# Algebraic decay of an inductor-free lamp discharge

**Lecturer:** A capacitor $C$, charged to $V_0$, is connected at $t=0$ straight across a flash lamp above a wafer. Let $V\ge 0$ be the voltage shared by capacitor and lamp, and let $I\ge 0$ be the current leaving the positive plate. The premises are three: the lamp obeys $V=K_0\sqrt{I}$ with constant $K_0$ from $t=0$ on, the loop has no inductance, and it has no resistance besides the lamp.

**Student:** Then the current jumps from zero to a finite value at $t=0$. Isn't that forbidden?

**Lecturer:** An inductance would forbid it. Without one, the lamp law fixes the current through the voltage at each instant, $I=V^2/K_0^2$. The voltage across the capacitor is continuous, and the current starts at $I_0=V_0^2/K_0^2$.

## Problem 1: the voltage

*Find $V(t)$ and the time that each halving of the voltage takes.*

**Solution.**

**Lecturer:** The charge on the positive plate is $CV$, and it falls at the rate $I$:

$$C\frac{dV}{dt}=-I=-\frac{V^2}{K_0^2}.$$

Follow the reciprocal of the voltage:

$$\frac{d}{dt}\frac1V=-\frac{1}{V^2}\frac{dV}{dt}=\frac{1}{K_0^2C}.$$

The right side is constant, so $1/V=1/V_0+t/(K_0^2C)$, and therefore

$$V(t)=\frac{V_0}{1+t/s},\qquad s=\frac{K_0^2C}{V_0}.$$

The voltage reaches $V_0/2$ at $t=s$, $V_0/4$ at $t=3s$ and $V_0/8$ at $t=7s$. The successive halvings take $s$, $2s$ and $4s$.

**Student:** I object to $s$. A time constant should belong to the circuit, and yours depends on how I charged the capacitor. If I start my clock halfway through the discharge, I get a different $s$ for the same lamp.

**Lecturer:** You do, and the curve stays the same. Insert $V_0=K_0^2C/s$ into the result:

$$V(t)=\frac{K_0^2C}{t+s}.$$

If you restart the clock at time $t_a$, the new starting voltage is $K_0^2C/(t_a+s)$, so your new time scale is $s+t_a$. Your new clock reads $t-t_a$, and the sum in the denominator is again $t+s$. Charging to another voltage shifts one and the same curve along the time axis.

## Problem 2: current, charge and power

*Find $I(t)$ and the electrical power $P(t)$ taken by the lamp. Check that the current carries away the whole initial charge.*

**Solution.**

**Lecturer:** The lamp law gives the current at once:

$$I(t)=\frac{V^2}{K_0^2}=\frac{I_0}{(1+t/s)^2}.$$

The power is the product of voltage and current:

$$P(t)=VI=\frac{V^3}{K_0^2}=\frac{P_0}{(1+t/s)^3},\qquad P_0=\frac{V_0^3}{K_0^2}.$$

**Student:** Why the third power? Dissipation goes as the square of the voltage.

**Lecturer:** It does at fixed resistance, where the current is proportional to $V$. Here the current is proportional to $V^2$, and the factor $V$ in $VI$ makes it a cube.

**Student:** And a current with an algebraic tail never stops. How can a finite charge feed it forever?

**Lecturer:** Add up the tail:

$$\int_0^\infty I\,dt=I_0\int_0^\infty\frac{dt}{(1+t/s)^2}=I_0s=\frac{V_0^2}{K_0^2}\,\frac{K_0^2C}{V_0}=CV_0.$$

The integral converges, and its value is the initial charge.

## Problem 3: the undelivered energy

*Find the energy $E(t)$ that the lamp has yet to receive, and the time $t_q$ at which it has received the fraction $q$ of the total, with $0\le q<1$.*

**Solution.**

**Lecturer:** Integrate the power from $t$ onwards:

$$E(t)=\int_t^\infty P\,dt'=\frac{P_0s}{2}\,\frac{1}{(1+t/s)^2}.$$

The prefactor is

$$\frac{P_0s}{2}=\frac12\,\frac{V_0^3}{K_0^2}\,\frac{K_0^2C}{V_0}=\frac12CV_0^2=E_0.$$

**Student:** You could have written $\tfrac12CV^2$ and saved yourself the integral.

**Lecturer:** That gives the same expression, $E_0(1+t/s)^{-2}$. The agreement is the energy balance: with no other resistance in the loop, whatever leaves the capacitor enters the lamp. For the delivery time, set $E(t_q)=(1-q)E_0$ and solve:

$$t_q=s\left[\frac{1}{\sqrt{1-q}}-1\right].$$

Half the energy is delivered at $t=(\sqrt2-1)s$.

**Student:** I would have divided energy by peak power. That gives $E_0/P_0=s/2$, and I would call the flash finished by then.

**Lecturer:** At $t=s/2$ the undelivered fraction is $(3/2)^{-2}=4/9$. Your quotient is the duration of a rectangular pulse with the same energy and the same peak power. This pulse leaves its peak immediately, so it needs longer.

## Problem 4: comparison with a fixed resistor

*Replace the lamp by a resistor $R_0=V_0/I_0$, which draws the same initial current. Compare the undelivered energies and the mean delivery times. Then find what a higher charging voltage does to the energy left at a given time.*

**Solution.**

**Student:** Let me do the first part. $R_0=V_0/I_0=K_0^2/V_0$, so $R_0C=s$. Your $s$ is an ordinary $RC$ time, and I expect an exponential.

**Lecturer:** The resistor gives you one: $V=V_0e^{-t/s}$, with undelivered energy $E_0e^{-2t/s}$. For the lamp, the ratio of voltage to current changes along the way:

$$\frac VI=\frac{K_0^2}{V}=R_0\left(1+\frac ts\right).$$

It grows linearly in time, and this slows the discharge. Since $\ln(1+x)<x$ for $x>0$, we have $(1+x)^{-2}>e^{-2x}$. At every $t>0$ the lamp circuit holds more undelivered energy than the resistor circuit.

**Student:** More by how much, in a single figure?

**Lecturer:** Take the mean delivery time, with each instant weighted by its power. Because $P=-dE/dt$ and $tE\to0$ at late times, integration by parts gives

$$\langle t\rangle=\frac{1}{E_0}\int_0^\infty tP\,dt=\int_0^\infty\frac{E}{E_0}\,dt.$$

For the lamp this is $\int_0^\infty(1+t/s)^{-2}dt=s$. For the resistor it is $\int_0^\infty e^{-2t/s}dt=s/2$. The lamp takes its energy twice as late on average, although both start with the same voltage, current and power.

**Student:** Then I charge higher. That shortens $s$, so less energy should be left over at any given time.

**Lecturer:** A smaller fraction is left, but a larger amount. From $V=K_0^2C/(t+s)$,

$$E(t)=\frac{K_0^4C^3}{2(t+s)^2}<\frac{K_0^4C^3}{2t^2}.$$

Raising $V_0$ at fixed $C$ and $K_0$ lowers $s$, so $E(t)$ rises towards the bound on the right. The bound does not contain $V_0$.

## Problem 5: a millisecond wafer flash

*A bank of 1 mF is charged to 2 kV and discharged through a model lamp with an assumed $K_0^2$ of 400 V²/A. The time allowed for the flash is 1 ms.*

*(a) Find the time scale and the initial current, power and energy.*
*(b) Find the state of the circuit at the end of the allowed time.*
*(c) Decide whether the fractions 0.9 and 0.99 of the energy arrive in time.*
*(d) Keep the lamp and the stored energy, and choose the bank so that the fraction 0.99 arrives exactly at the end of the allowed time.*

**Solution.**

**Lecturer:** For (a), the time scale is $s=K_0^2C/V_0$, which is 0.200 ms. The other starting values follow from $I_0=V_0^2/K_0^2$, $P_0=V_0^3/K_0^2$ and $E_0=\tfrac12CV_0^2$. For (b), the allowed time is 5 times $s$, so the voltage has fallen by the factor $1+t/s$, which is 6. The current and the undelivered energy fall by its square, and the power by its cube.

| Quantity | At the start | After 1 ms |
|---|---|---|
| Voltage | 2000 V | 333 V |
| Current | 10000 A | 278 A |
| Power | 20000 kW | 92.6 kW |
| Undelivered energy | 2000 J | 55.6 J |

**Student:** That is energy into the lamp. The wafer is what I want to heat.

**Lecturer:** Add one assumption: at each instant the wafer absorbs a constant fraction $\eta$ of the lamp's electrical power. Then the absorbed power also follows $(1+t/s)^{-3}$, and $\eta$ cancels from every delivered fraction. After 1 ms the wafer has received the fraction 0.972 of all the light energy that it will absorb from this flash.

**Student:** So for (c), both fractions should be safe, or nearly so.

**Lecturer:** Use $t_q$. The fraction 0.9 has arrived at 0.432 ms, which is within the allowed time. The fraction 0.99 arrives at 1.80 ms, which is too late. That is the price of the algebraic tail: the resistor of Problem 4 would have 0.0908 J left at 1 ms, against 55.6 J here.

The plot below shows the undelivered energy during the allowed time for the lamp and for the resistor with the same initial current, both fed by the bank of 1 mF at 2 kV, with $K_0^2$ held at 400 V²/A. The resistor curve drops through both horizontal lines, which mark delivered fractions of 0.9 and 0.99. The lamp curve flattens on the logarithmic scale and passes only the upper one.

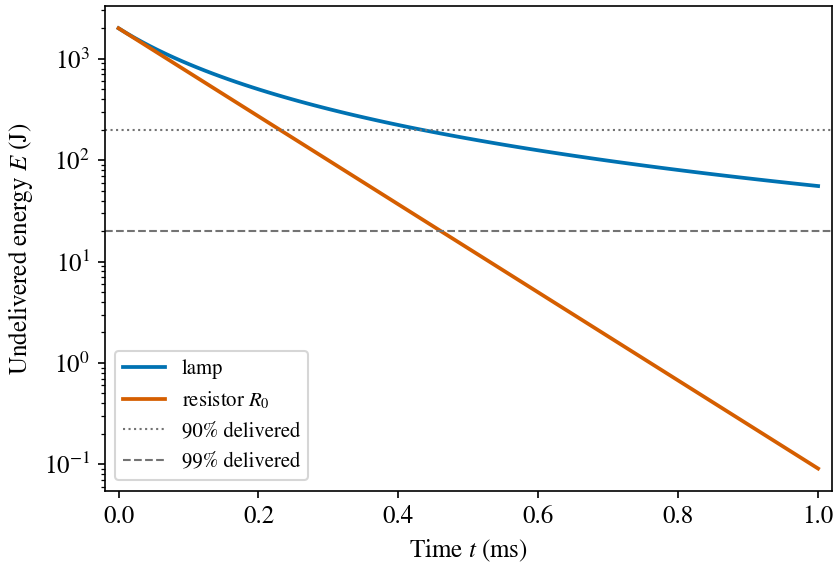

**Student:** Then I double the charging voltage and keep the capacitor.

**Lecturer:** The stored energy becomes four times as large, and the energy left at 1 ms rises to 66.1 J. The bound from Problem 4 is 80 J. You have a larger flash, which is a different exercise. For (d) the stored energy has to stay at $E_0$, so the capacitor must shrink as the voltage rises.

**Student:** Fine. With $C=2E_0/V_0^2$ I get

$$s=\frac{K_0^2C}{V_0}=\frac{2K_0^2E_0}{V_0^3}.$$

So at fixed energy the time scale goes as the inverse cube of the voltage.

**Lecturer:** Good. Call the required time scale $s'$. Setting $t_q$ equal to the allowed time $t_1$ gives

$$s'=\frac{t_1}{(1-q)^{-1/2}-1},$$

which is 0.111 ms for the fraction 0.99. The new bank follows from the cube law and from constant energy:

$$V_0'=V_0\left(\frac{s}{s'}\right)^{1/3},\qquad C'=C\left(\frac{s'}{s}\right)^{2/3}.$$

The voltage becomes 2.43 kV and the capacitance 0.676 mF.

**Student:** The voltage rises by less than a quarter, and the energy left at the end of the allowed time falls by more than half. Where is the catch?

**Lecturer:** In the peak power. Since $P_0=2E_0/s$, it grows as $1/s$ at fixed energy, from 20 MW to 36 MW. For the model lamp, the bank of (d) delivers the same 2000 J and leaves 20 J at 1 ms.